# Franz–Keldysh absorption and its tail below the direct gap

A uniform electric field lets a direct-gap semiconductor absorb photons whose energy is below the gap. This guide derives the absorption coefficient and its tail. At each **Predict** line, cover what follows and write down your own answer first.

## 1. Premises and conventions

SI units are used, with $e>0$, so the electron has charge $-e$. The free-electron mass is $m_0$, the photon energy is $E=\hbar\omega$, and $\alpha$ is the attenuation coefficient of optical power. The premises are:

1. One conduction band and one valence band, both spin-degenerate, have their extrema at the same wave vector, a direct gap $E_g$ apart. Both are isotropic and parabolic, with positive masses $m_e$ and $m_h$ and reduced mass $\mu=m_em_h/(m_e+m_h)$.
2. The valence band is full and the conduction band is empty.
3. A static uniform field $F>0$ points along $+z$. It acts on the envelope functions and does not mix the bands.
4. The electron and hole do not attract each other, so there are no excitons. Scattering and disorder are left out.
5. The light is weak, its wave vector is set to zero, and its transitions conserve spin. The momentum matrix element $p_{cv}$ along the polarisation is the same for all wave vectors.
6. The refractive index $n_r$ is a real constant.

## 2. What does light require of the pair?

Absorption creates an electron at $\mathbf r_e$ and a hole at $\mathbf r_h$, with pair envelope $\Phi(\mathbf r_e,\mathbf r_h)$. Expand it in a crystal of volume $V$:

$$\Phi=\frac1V\sum_{\mathbf k,\mathbf k'}c(\mathbf k,\mathbf k')\,e^{i\mathbf k\cdot\mathbf r_e+i\mathbf k'\cdot\mathbf r_h}.$$

Light of zero wave vector creates pairs with $\mathbf k'=-\mathbf k$, each with amplitude $p_{cv}$. The transition matrix element is therefore

$$M=p_{cv}\sum_{\mathbf k}c^*(\mathbf k,-\mathbf k)=p_{cv}\int\Phi^*(\mathbf r,\mathbf r)\,d^3r .$$

The second equality holds because integrating the plane waves at $\mathbf r_e=\mathbf r_h=\mathbf r$ gives $V$ when $\mathbf k+\mathbf k'=0$ and zero otherwise.

**Predict:** the field pushes the electron and the hole in opposite directions. Which coordinate feels it?

The potential energies are $+eFz_e$ for the electron and $-eFz_h$ for the hole. Their sum is $eF(z_e-z_h)$, which depends on the relative coordinate $\mathbf r=\mathbf r_e-\mathbf r_h$ and not on the centre of mass $\mathbf R$. The kinetic energy separates in the same coordinates, so

$$\Phi=\frac{e^{i\mathbf K\cdot\mathbf R}}{\sqrt V}\,\varphi(\mathbf r),\qquad |M|^2=V\,|p_{cv}|^2\,|\varphi(0)|^2\,\delta_{\mathbf K,0}.$$

Light thus requires $\mathbf K=0$ and weights each relative state by its probability density at zero separation.

## 3. From transition rate to absorption coefficient

Let the vector potential have amplitude $A_0$. The part of the interaction that absorbs a photon has strength $eA_0/(2m_0)$ times the momentum matrix element. Fermi's golden rule, with a factor 2 for spin, gives the transition rate per volume

$$w=\frac{2\pi}{\hbar}\left(\frac{eA_0}{2m_0}\right)^2|p_{cv}|^2\;2S(E),$$

$$S(E)=\sum_\lambda|\varphi_\lambda(0)|^2\,\delta(E_g+\varepsilon_\lambda-E).$$

Here $\varepsilon_\lambda$ is the energy of the relative motion. The time-averaged intensity of the wave is $\tfrac12n_rc\varepsilon_0\omega^2A_0^2$. Absorbed power per volume divided by intensity is

$$\alpha=\frac{\hbar\omega\,w}{\tfrac12n_rc\varepsilon_0\omega^2A_0^2}
=\frac{2\pi e^2|p_{cv}|^2}{n_rc\varepsilon_0m_0^2\,\omega}\,S(E).$$

The amplitude $A_0$ has cancelled. What remains is to find $S(E)$ in the field.

## 4. Relative motion in the field

For $\mathbf K=0$ the envelope obeys

$$-\frac{\hbar^2}{2\mu}\nabla^2\varphi+eFz\,\varphi=\varepsilon\varphi .$$

Across the field the motion is free. With a normalisation area $A$,

$$\varphi=\frac{e^{i\mathbf k_\perp\cdot\boldsymbol\rho}}{\sqrt A}\,\chi(z),\qquad \varepsilon=\frac{\hbar^2k_\perp^2}{2\mu}+\varepsilon_z .$$

**Predict:** which length and energy can be built from $\hbar$, $\mu$ and $eF$?

Equate the kinetic scale $\hbar^2/(2\mu\ell^2)$ to the potential scale $eF\ell$:

$$\ell=\left(\frac{\hbar^2}{2\mu eF}\right)^{1/3},\qquad
\hbar\theta=eF\ell=\left(\frac{e^2F^2\hbar^2}{2\mu}\right)^{1/3}.$$

Put $u=z/\ell-\varepsilon_z/(\hbar\theta)$. Dividing the equation along $z$ by $\hbar\theta$ turns it into

$$\frac{d^2\chi}{du^2}=u\,\chi .$$

Its independent solutions are the Airy functions Ai and Bi. Bi grows without bound as $z\to+\infty$, so $\chi=N\,\mathrm{Ai}(u)$. The potential falls without limit towards $z=-\infty$, and every real $\varepsilon_z$ is allowed, negative values included.

### Normalisation

The spectrum is continuous, so we require $\int\chi_{\varepsilon}\chi_{\varepsilon'}\,dz=\delta(\varepsilon-\varepsilon')$. Use the representation

$$\mathrm{Ai}(u)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{i(s^3/3+su)}\,ds .$$

In the product of two Airy functions, with integration variables $s$ and $s'$, the integral over position gives $2\pi\delta(s+s')$. The cubic phases then cancel:

$$\int_{-\infty}^{\infty}\mathrm{Ai}(t-a)\,\mathrm{Ai}(t-b)\,dt=\frac1{2\pi}\int_{-\infty}^{\infty}e^{-is(a-b)}ds=\delta(a-b).$$

With $z=\ell t$ and $a=\varepsilon/(\hbar\theta)$, the normalisation integral becomes $N^2\ell\hbar\theta\,\delta(\varepsilon-\varepsilon')$. Hence $N^2=1/(\ell\hbar\theta)$, and the weight at zero separation is

$$|\chi(0)|^2=\frac{1}{\ell\,\hbar\theta}\,\mathrm{Ai}^2\!\left(-\frac{\varepsilon_z}{\hbar\theta}\right).$$

## 5. Sum over the final states

The sum over transverse wave vectors, divided by $A$, becomes an integral over the transverse energy $\varepsilon_\perp=\hbar^2k_\perp^2/(2\mu)$:

$$\frac1A\sum_{\mathbf k_\perp}\to\int\frac{d^2k_\perp}{4\pi^2}=\frac{\mu}{2\pi\hbar^2}\int_0^\infty d\varepsilon_\perp .$$

The delta function fixes $\varepsilon_z=E-E_g-\varepsilon_\perp$. Define the scaled distance below the gap,

$$x=\frac{E_g-E}{\hbar\theta}.$$

With $t=x+\varepsilon_\perp/(\hbar\theta)$ we obtain

$$S(E)=\frac{\mu}{2\pi\hbar^2\ell}\int_x^\infty\mathrm{Ai}^2(t)\,dt .$$

**Predict:** can this integral be written with Ai and its derivative alone? Try differentiating $t\,\mathrm{Ai}^2-\mathrm{Ai}'^2$.

Since $\mathrm{Ai}''=t\,\mathrm{Ai}$,

$$\frac{d}{dt}\left[t\,\mathrm{Ai}^2-\mathrm{Ai}'^2\right]
=\mathrm{Ai}^2+2t\,\mathrm{Ai}\,\mathrm{Ai}'-2\mathrm{Ai}'\,(t\,\mathrm{Ai})=\mathrm{Ai}^2 .$$

The bracket vanishes at infinity, so

$$G(x)\equiv\int_x^\infty\mathrm{Ai}^2(t)\,dt=\mathrm{Ai}'^2(x)-x\,\mathrm{Ai}^2(x).$$

From the definitions of the scales, $1/\ell=\sqrt{2\mu\hbar\theta}/\hbar$. Therefore

$$S(E)=\frac{(2\mu)^{3/2}}{4\pi\hbar^3}\sqrt{\hbar\theta}\;G(x).$$

Insert this into the result of section 3, with $\omega=E/\hbar$:

$$\boxed{\;\alpha(E,F)=\frac{C}{E}\sqrt{\hbar\theta}\,\left[\mathrm{Ai}'^2(x)-x\,\mathrm{Ai}^2(x)\right],\qquad
C=\frac{e^2|p_{cv}|^2(2\mu)^{3/2}}{2n_rc\varepsilon_0m_0^2\hbar^2}\;}$$

At a fixed photon energy, $\alpha$ is proportional to $\sqrt\theta\,G(x)$. When the photon energy varies, the factor $1/E$ varies too.

## 6. Check: switch the field off

**Predict:** what should remain above the gap as $F\to0$, and what below it?

Above the gap $x\to-\infty$. Write $y=-x$ and $\eta=\tfrac23y^{3/2}+\tfrac{\pi}{4}$. The leading forms of the Airy functions are

$$\mathrm{Ai}(-y)\sim\frac{\sin\eta}{\sqrt\pi\,y^{1/4}},\qquad
\mathrm{Ai}'(-y)\sim-\frac{y^{1/4}\cos\eta}{\sqrt\pi}.$$

The squares combine through $\sin^2\eta+\cos^2\eta=1$ to give $G\sim\sqrt y/\pi$. Since $\hbar\theta\,y=E-E_g$,

$$\alpha(E,0)=\frac{C}{\pi E}\sqrt{E-E_g}\qquad(E>E_g).$$

This is the square-root edge of free pairs in three dimensions. Below the gap $x\to+\infty$, where $G\to0$, so the zero-field absorption vanishes. In this model, all absorption below the gap comes from the field.

## 7. The tail below the gap

Now let $E<E_g$ and $x\gg1$, and write $\Delta=E_g-E$. The leading form of the Airy function gives

$$\mathrm{Ai}^2(x)\sim\frac{e^{-\frac43x^{3/2}}}{4\pi\sqrt x}.$$

**Predict:** if you insert the leading forms of Ai and Ai′ into $\mathrm{Ai}'^2-x\,\mathrm{Ai}^2$, what do you get?

The two leading terms cancel, so that route needs the next order. The integral form of $G$ avoids this. Take the trial function

$$T(x)=\frac{e^{-\frac43x^{3/2}}}{8\pi x},\qquad
-T'(x)=\frac{e^{-\frac43x^{3/2}}}{4\pi\sqrt x}\left(1+\frac{1}{2x^{3/2}}\right).$$

Because $-G'=\mathrm{Ai}^2$, the ratio $G'/T'$ tends to 1. Both $G$ and $T$ tend to zero, so l'Hôpital's rule gives $G/T\to1$:

$$G(x)\sim\frac{1}{8\pi x}\,e^{-\frac43x^{3/2}}.$$

To restore the physical variables, use $(\hbar\theta)^{3/2}=e\hbar F/\sqrt{2\mu}$:

$$\frac43x^{3/2}=\frac{4\sqrt{2\mu}\,\Delta^{3/2}}{3e\hbar F}.$$

The prefactor contains $\sqrt{\hbar\theta}/x=(\hbar\theta)^{3/2}/\Delta$. Together these give

$$\boxed{\;\alpha\sim\frac{e^3|p_{cv}|^2\mu F}{8\pi n_rc\varepsilon_0m_0^2\hbar\,E\,\Delta}\,
\exp\!\left[-\frac{4\sqrt{2\mu}\,(E_g-E)^{3/2}}{3e\hbar F}\right]\;}$$

### Does tunnelling give the same exponent?

A pair created at zero separation with energy $-\Delta$ is under a barrier. Its classical turning point lies at $z=-\Delta/(eF)$. At a distance $s$ from that point towards the origin, the barrier exceeds the energy by $eFs$.

**Predict:** find the WKB exponent for the probability, which is twice the integral of the decay constant.

$$2\int_0^{\Delta/(eF)}\frac{\sqrt{2\mu eFs}}{\hbar}\,ds=\frac{4\sqrt{2\mu}\,\Delta^{3/2}}{3e\hbar F}.$$

This reproduces the exponent: the absorption is assisted by tunnelling of the relative coordinate.

### In what sense is the tail exponential?

The exponent contains the power $3/2$ of $\Delta$, so the logarithm of $\alpha$ is not a straight line in $E$. Expand the exponent to first order around a photon energy $E_1$, with $\Delta_1=E_g-E_1$. The exponential factor then varies as

$$\exp\!\left[\frac{E-E_1}{W}\right],\qquad W=\frac{e\hbar F}{2\sqrt{2\mu\Delta_1}} .$$

The local energy width $W$ grows in proportion to the field and shrinks with distance from the gap.

## 8. Numerical illustration: a bonded waveguide core

Consider a model direct-gap core of the kind used in an InGaAsP waveguide bonded to silicon. The light has a vacuum wavelength of 1550 nm, and the field in the core is uniform. The core has these assumed parameters:

- gap $E_g$ = 0.90 eV;
- reduced mass $\mu$ = 0.04 $m_0$;
- refractive index $n_r$ = 3.4;
- matrix-element energy $|p_{cv}|^2/m_0$ = 4 eV.

The results belong to this model and describe absorption in the core material.

**Step 1.** The photon energy $E=hc/\lambda$ is 0.800 eV. The photon lies 100 meV below the gap, so the zero-field absorption of the model is zero.

**Step 2.** Take two given fields, 5 × 10⁴ V/cm and 10⁵ V/cm.

**Predict:** the larger field is twice the smaller. Will the absorption double?

The scales and the function $G$ give:

| Field (V/cm) | $\hbar\theta$ (meV) | $x$ | $G(x)$ | $\alpha$, Airy formula (1/cm) | $\alpha$, tail formula (1/cm) |
|---|---|---|---|---|---|
| 5 × 10⁴ | 28.8 | 3.48 | 1.82 × 10⁻⁶ | 0.0170 | 0.0187 |
| 10⁵ | 45.7 | 2.19 | 2.02 × 10⁻⁴ | 2.39 | 2.83 |

Doubling the field multiplies the absorption by 140. The prefactor of the tail formula supplies a factor 2, and the exponential supplies the rest of the growth in that formula.

The absorption coefficient $\alpha$ from the Airy formula is plotted on a logarithmic scale against the photon energy $E$ for the two fields, with $E_g$ = 0.90 eV, $\mu$ = 0.04 $m_0$, $n_r$ = 3.4 and $|p_{cv}|^2/m_0$ = 4 eV held fixed. Below the gap the curve for the smaller field falls more steeply, so the two separate as the photon energy decreases. Above the gap they run close together.

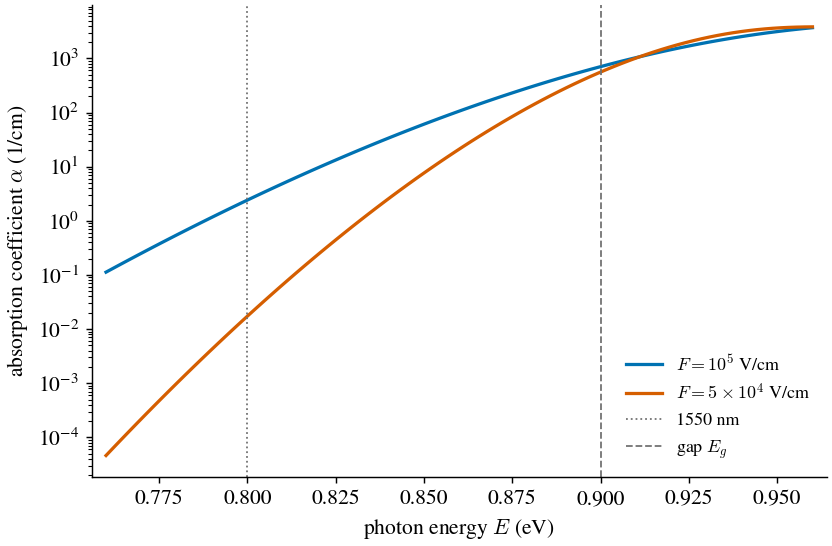

**Step 3.** Compare the last two columns. The tail formula gives 1.10 times the Airy value at the smaller field and 1.18 times the Airy value at the larger one. The agreement is better at the smaller field, where $x$ is larger.

**Step 4.** At the larger field, the local width of the exponential factor is $W$ = 15.4 meV. The full Airy formula gives the final absorption coefficient at 1550 nm and 10⁵ V/cm: **$\alpha$ = 2.39 cm⁻¹**.